\textbf{Lecturer.} Take the Oregonator: variable species X, Y and Z, and reservoirs A, B and P held at fixed concentrations in a well-mixed, isothermal volume. We assume irreversible mass-action steps and a stoichiometric factor $f=1$:
\begin{equation}
\begin{aligned}
&\text{(1)}\ \mathrm{A+Y\to X+P}, && v_1=k_1[\mathrm A]\,y,\\
&\text{(2)}\ \mathrm{X+Y\to 2P}, && v_2=k_2\,xy,\\
&\text{(3)}\ \mathrm{A+X\to 2X+2Z}, && v_3=k_3[\mathrm A]\,x,\\
&\text{(4)}\ \mathrm{2X\to A+P}, && v_4=k_4\,x^2,\\
&\text{(5)}\ \mathrm{B+Z\to \tfrac12 Y}, && v_5=k_5[\mathrm B]\,z.
\end{aligned}
\end{equation}
Here $x,y,z$ are concentrations, and each $v_i$ counts reaction events per volume and time. Your job is to find the five rate coefficients $k_1[\mathrm A]$, $k_2$, $k_3[\mathrm A]$, $k_4$ and $k_5[\mathrm B]$ from readings at one steady state.

\textbf{Student.} Then I measure how fast A is consumed and P is formed. That gives me the rates.

\textbf{Lecturer.} Let's see which steady rates are possible. With rows X, Y, Z, the condition $Nv=0$ reads
\begin{equation}
v_1-v_2+v_3-2v_4=0,\quad -v_1-v_2+\tfrac12v_5=0,\quad 2v_3-v_5=0 .
\end{equation}

\textbf{Student.} The last two give $v_5=2v_3$ and $v_3=v_1+v_2$. The first then gives $v_4=v_1$. So two rates are free.

\textbf{Lecturer.} Call them $j_1=v_2$ and $j_2=v_1$. All rates are non-negative exactly when both of these are, so the steady rates form the cone
\begin{equation}
v=Ej=j_1\,(0,1,1,0,2)^T+j_2\,(1,0,1,1,2)^T,\qquad j_1,j_2\ge0 .
\end{equation}
The two columns of $E$ are the extreme currents. Add up the steps of each one.

\textbf{Student.} The first gives $\mathrm{A+2B\to2P}$. The second gives $\mathrm{A+2B\to2P}$ too!

\textbf{Lecturer.} So the turnover of the reservoirs gives you the sum $r=j_1+j_2$ and says nothing about the split. To find the split, we'll disturb the steady state.

\textbf{Student.} Which brings in the Jacobian, and with it all the unknown rate coefficients.

\textbf{Lecturer.} They can be eliminated. If step $i$ has order $\kappa_{ki}$ in species $k$, mass action gives $\partial v_i/\partial c_k=\kappa_{ki}v_i/c_k$. With $h_k=1/c_k$,
\begin{equation}
J=N\,\mathrm{diag}(Ej)\,\kappa^T\mathrm{diag}(h)=-V(j)\,\mathrm{diag}(h),
\end{equation}
and for our network
\begin{equation}
V=\begin{pmatrix}3j_2&j_1-j_2&0\\ j_1&j_1+j_2&-(j_1+j_2)\\ -2(j_1+j_2)&0&2(j_1+j_2)\end{pmatrix}.
\label{eq:V}
\end{equation}
This is Clarke's parametrisation: currents and reciprocal concentrations replace the rate coefficients.

\textbf{Student.} What do I get to measure?

\textbf{Lecturer.} Initial slopes after small additions of one species. A small excess $\delta x$ decays at first as $-\gamma_X\delta x$, while Y changes at the rate $-w_{YX}\delta x$. An excess of Y gives $\gamma_Y$ and $w_{XY}$ in the same way, and an excess of Z gives $\gamma_Z$. These are elements of $-J$. I made up the following readings for this exercise and rounded them as data would be:

\begin{center}
\begin{tabular}{llll}
\hline
Reading & In the model & Value & Unit\\
\hline
$r$ & $j_1+j_2$ & 2.40 & mol\,m$^{-3}$\,s$^{-1}$\\
$\gamma_X$ & $3j_2h_x$ & 0.90 & s$^{-1}$\\
$w_{YX}$ & $j_1h_x$ & 2.73 & s$^{-1}$\\
$\gamma_Y$ & $(j_1+j_2)h_y$ & 2.05 & s$^{-1}$\\
$w_{XY}$ & $(j_1-j_2)h_y$ & 1.65 & s$^{-1}$\\
$\gamma_Z$ & $2(j_1+j_2)h_z$ & 1.50 & s$^{-1}$\\
\hline
\end{tabular}
\end{center}

Assume independent errors with a relative standard error $u=2\,\%$ on each reading, and propagate them to first order.

\textbf{Student.} The Y pulse settles the split. In $q=w_{XY}/\gamma_Y$ the concentration cancels, and with $\rho=j_1/j_2$,
\begin{equation}
q=\frac{\rho-1}{\rho+1}\quad\Rightarrow\quad \rho=\frac{1+q}{1-q}=9.25.
\end{equation}

\textbf{Lecturer.} How well do you know it?

\textbf{Student.} To a few per cent, like the readings.

\textbf{Lecturer.} Differentiate the logarithm:
\begin{equation}
\frac{d\rho}{\rho}=\frac{2\,dq}{1-q^2}=\frac{2q}{1-q^2}\left(\frac{dw_{XY}}{w_{XY}}-\frac{d\gamma_Y}{\gamma_Y}\right).
\end{equation}
The prefactor is 4.57, so the relative standard error of $\rho$ is 12.9\,\%.

\textbf{Student.} That's poor. The small current $j_2$ is hiding in the difference $\gamma_Y-w_{XY}$. But in the X pulse $j_2$ stands alone in $\gamma_X$, so
\begin{equation}
\rho=\frac{3w_{YX}}{\gamma_X}=9.10,\qquad \frac{\sigma_\rho}{\rho}=\sqrt2\,u=2.83\,\% .
\end{equation}

\textbf{Lecturer.} Good. Use that value, and keep the Y pulse as a check. The two estimates differ by less than the standard error of the poorer one. Now the currents and concentrations.

\textbf{Student.} From the sum and the ratio,
\begin{equation}
j_1=\frac{\rho\,r}{1+\rho},\quad j_2=\frac{r}{1+\rho},\quad
x=\frac{3j_2}{\gamma_X},\quad y=\frac{r}{\gamma_Y},\quad z=\frac{2r}{\gamma_Z}.
\end{equation}
That makes $j_1=2.16$ and $j_2=0.238$ mol\,m$^{-3}$\,s$^{-1}$, with $x=0.792$, $y=1.17$ and $z=3.20$ mol\,m$^{-3}$. Then $k_4=j_2/x^2$. I combine the relative errors of $j_2$ and $x^2$ in quadrature and get 6.30\,\%.

\textbf{Lecturer.} Quadrature needs independent errors. Your $j_2$ and $x$ share three readings.

\textbf{Student.} So I go back to the readings first. Substituting $\rho$,
\begin{equation}
k_4=\frac{\gamma_X(\gamma_X+3w_{YX})}{9r},
\end{equation}
\begin{equation}
\frac{dk_4}{k_4}=-\frac{dr}{r}+\left(1+\frac1{1+\rho}\right)\frac{d\gamma_X}{\gamma_X}+\frac{\rho}{1+\rho}\,\frac{dw_{YX}}{w_{YX}} .
\end{equation}
Now the coefficients can be squared and added, and the error falls to 3.48\,\%.

\textbf{Lecturer.} Treat the others alike. With $\tau=1/(1+\rho)$ and $s=\rho/(1+\rho)$:

\begin{center}
\begin{tabular}{lllll}
\hline
Parameter & From readings & Value & $(\text{relative error}/u)^2$ & Error\\
\hline
$k_1[\mathrm A]$ & $\gamma_Y\gamma_X/(\gamma_X+3w_{YX})$ & 0.203 s$^{-1}$ & $1+2s^2$ & 3.2\,\%\\
$k_2$ & $w_{YX}\gamma_Y/r$ & 2.33 m$^3$\,mol$^{-1}$\,s$^{-1}$ & $3$ & 3.5\,\%\\
$k_3[\mathrm A]$ & $(\gamma_X+3w_{YX})/3$ & 3.03 s$^{-1}$ & $\tau^2+s^2$ & 1.8\,\%\\
$k_4$ & $\gamma_X(\gamma_X+3w_{YX})/(9r)$ & 0.379 m$^3$\,mol$^{-1}$\,s$^{-1}$ & $1+(1+\tau)^2+s^2$ & 3.5\,\%\\
$k_5[\mathrm B]$ & $\gamma_Z$ & 1.50 s$^{-1}$ & $1$ & 2\,\%\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Then we're done. And the state is plainly stable: every diagonal element of $V$ is positive, so each species on its own decays.

\textbf{Lecturer.} The diagonal isn't enough. Expand the characteristic polynomial,
\begin{equation}
\det(\lambda I+V\,\mathrm{diag}(h))=\lambda^3+\alpha_1\lambda^2+\alpha_2\lambda+\alpha_3,\qquad
\alpha_k=\sum_{|S|=k}M_S\prod_{i\in S}h_i ,
\end{equation}
where $M_S$ is the principal minor of $V$ for the species set $S$. Suppose one $M_S$ is negative. Keep the $h_i$ in $S$ fixed and make the others small. What happens to $\alpha_{|S|}$?

\textbf{Student.} Its other terms each contain a small factor, so it turns negative. Why must that mean instability?

\textbf{Lecturer.} If no eigenvalue had a positive real part, the polynomial would be a product of factors $\lambda+p$ and $\lambda^2+p\lambda+p'$ with non-negative coefficients, and no $\alpha_k$ could be negative. So some eigenvalue has a positive real part.

\textbf{Student.} But you picked $h$ freely. Nature may not offer that state.

\textbf{Lecturer.} The model does. For positive $j_1$, $j_2$ and $h$, set each rate coefficient to $v_i$ divided by its product of concentrations. It is positive, and the state is steady. Now find a negative minor in \eqref{eq:V}.

\textbf{Student.} For X and Y together,
\begin{equation}
M_{XY}=3j_2(j_1+j_2)-j_1(j_1-j_2)=3j_2^2+4j_1j_2-j_1^2 ,
\end{equation}
which is negative for $\rho>2+\sqrt7=4.65$. Our $\rho$ lies above that by more than three standard errors. So our state is unstable?

\textbf{Lecturer.} Unstable for \emph{some} $h$. Which $h$ would you change?

\textbf{Student.} I'd make $h_z$ small, since Z is outside the set. That means a large $z$, hence less B. But won't that shift everything else?

\textbf{Lecturer.} Put $v_5=2v_3$ into the steady equations for X and Y. Then $k_5[\mathrm B]$ drops out, so $x$, $y$ and both currents stay put. With $k_5$ fixed, $\gamma_Z=k_5[\mathrm B]$ falls in proportion to $[\mathrm B]$. In terms of the readings,
\begin{equation}
\begin{aligned}
\alpha_1&=\Sigma+\gamma_Z,\qquad \alpha_2=\Sigma\gamma_Z-m\Pi,\qquad \alpha_3=g\,\Pi\gamma_Z,\\
\Sigma&=\gamma_X+\gamma_Y,\quad \Pi=\gamma_X\gamma_Y,\quad
m=\frac{\rho^2-4\rho-3}{3(\rho+1)},\quad g=\frac{2(2\rho+1)}{3(\rho+1)} .
\end{aligned}
\end{equation}

\textbf{Student.} Since $\alpha_1$ and $\alpha_3$ are positive, the Routh--Hurwitz criterion asks for $\alpha_1\alpha_2-\alpha_3>0$:
\begin{equation}
F=\Sigma\gamma_Z^2+\left[\Sigma^2-(m+g)\Pi\right]\gamma_Z-m\Pi\Sigma>0 .
\end{equation}
For $m>0$ the constant term is negative, so $F$ has one positive root:
\begin{equation}
\gamma_c=\frac{-b+\sqrt{b^2+4m\Pi\Sigma^2}}{2\Sigma},\quad b=\Sigma^2-(m+g)\Pi,\qquad \gamma_c=1.11\ \mathrm{s^{-1}} .
\end{equation}
We read a larger $\gamma_Z$, so our state is stable after all.

\textbf{Lecturer.} And it loses stability when $[\mathrm B]$ falls below the fraction $\theta=\gamma_c/\gamma_Z$ of its present value. Don't give me $\theta$ without an error.

\textbf{Student.} The root depends on $\gamma_X$, $\gamma_Y$ and $w_{YX}$, the last through $\rho=3w_{YX}/\gamma_X$. Differentiating $F=0$ for each such reading $p$ gives
\begin{equation}
S_p=\frac{\partial\ln\gamma_c}{\partial\ln p}=-\left.\frac{p\,\partial F/\partial p}{\gamma_Z\,\partial F/\partial\gamma_Z}\right|_{\gamma_Z=\gamma_c},
\end{equation}
so $S_{\gamma_X}=-1.20$, $S_{\gamma_Y}=0.241$ and $S_{w_{YX}}=1.96$. They add up to 1, as they should: multiplying all three readings by one factor multiplies $\gamma_c$ by it. The measured $\gamma_Z$ enters $\theta$ with exponent $-1$, hence
\begin{equation}
\frac{\sigma_\theta}{\theta}=u\sqrt{S_{\gamma_X}^2+S_{\gamma_Y}^2+S_{w_{YX}}^2+1},\qquad
\theta=0.742\pm0.037 .
\end{equation}

\textbf{Lecturer.} That lies below 1 by more than three standard errors. Under the assumed network and error model, the readings therefore support both statements: the present state is stable, and the same currents become unstable once $[\mathrm B]$ is lowered past the fraction $\theta$.

How does the $[\mathrm B]$ at which stability is lost depend on the split between the currents? The curve shows this threshold, relative to the present $[\mathrm B]$ with $\gamma_Z=1.50$ s$^{-1}$, against $\rho$ for fixed $\gamma_X=0.90$ s$^{-1}$ and $\gamma_Y=2.05$ s$^{-1}$; states above the curve are stable and those below it are unstable. The threshold rises from zero at $\rho=2+\sqrt7$, and lowering $[\mathrm B]$ takes our state straight down from the upper point to the one on the curve.

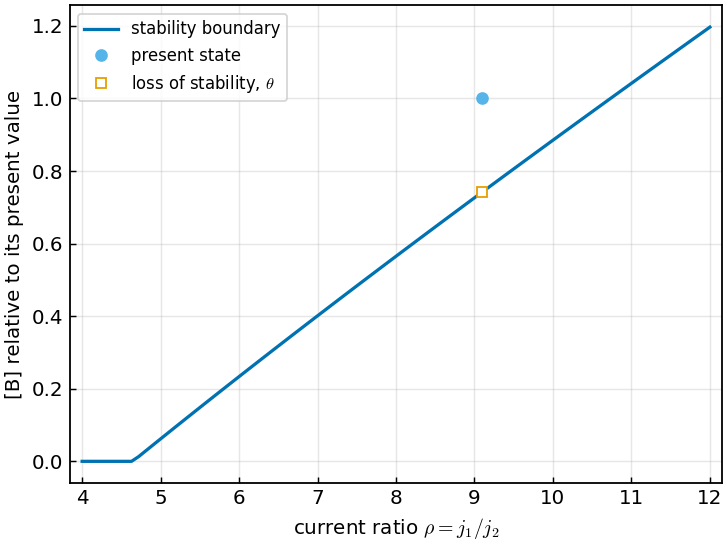

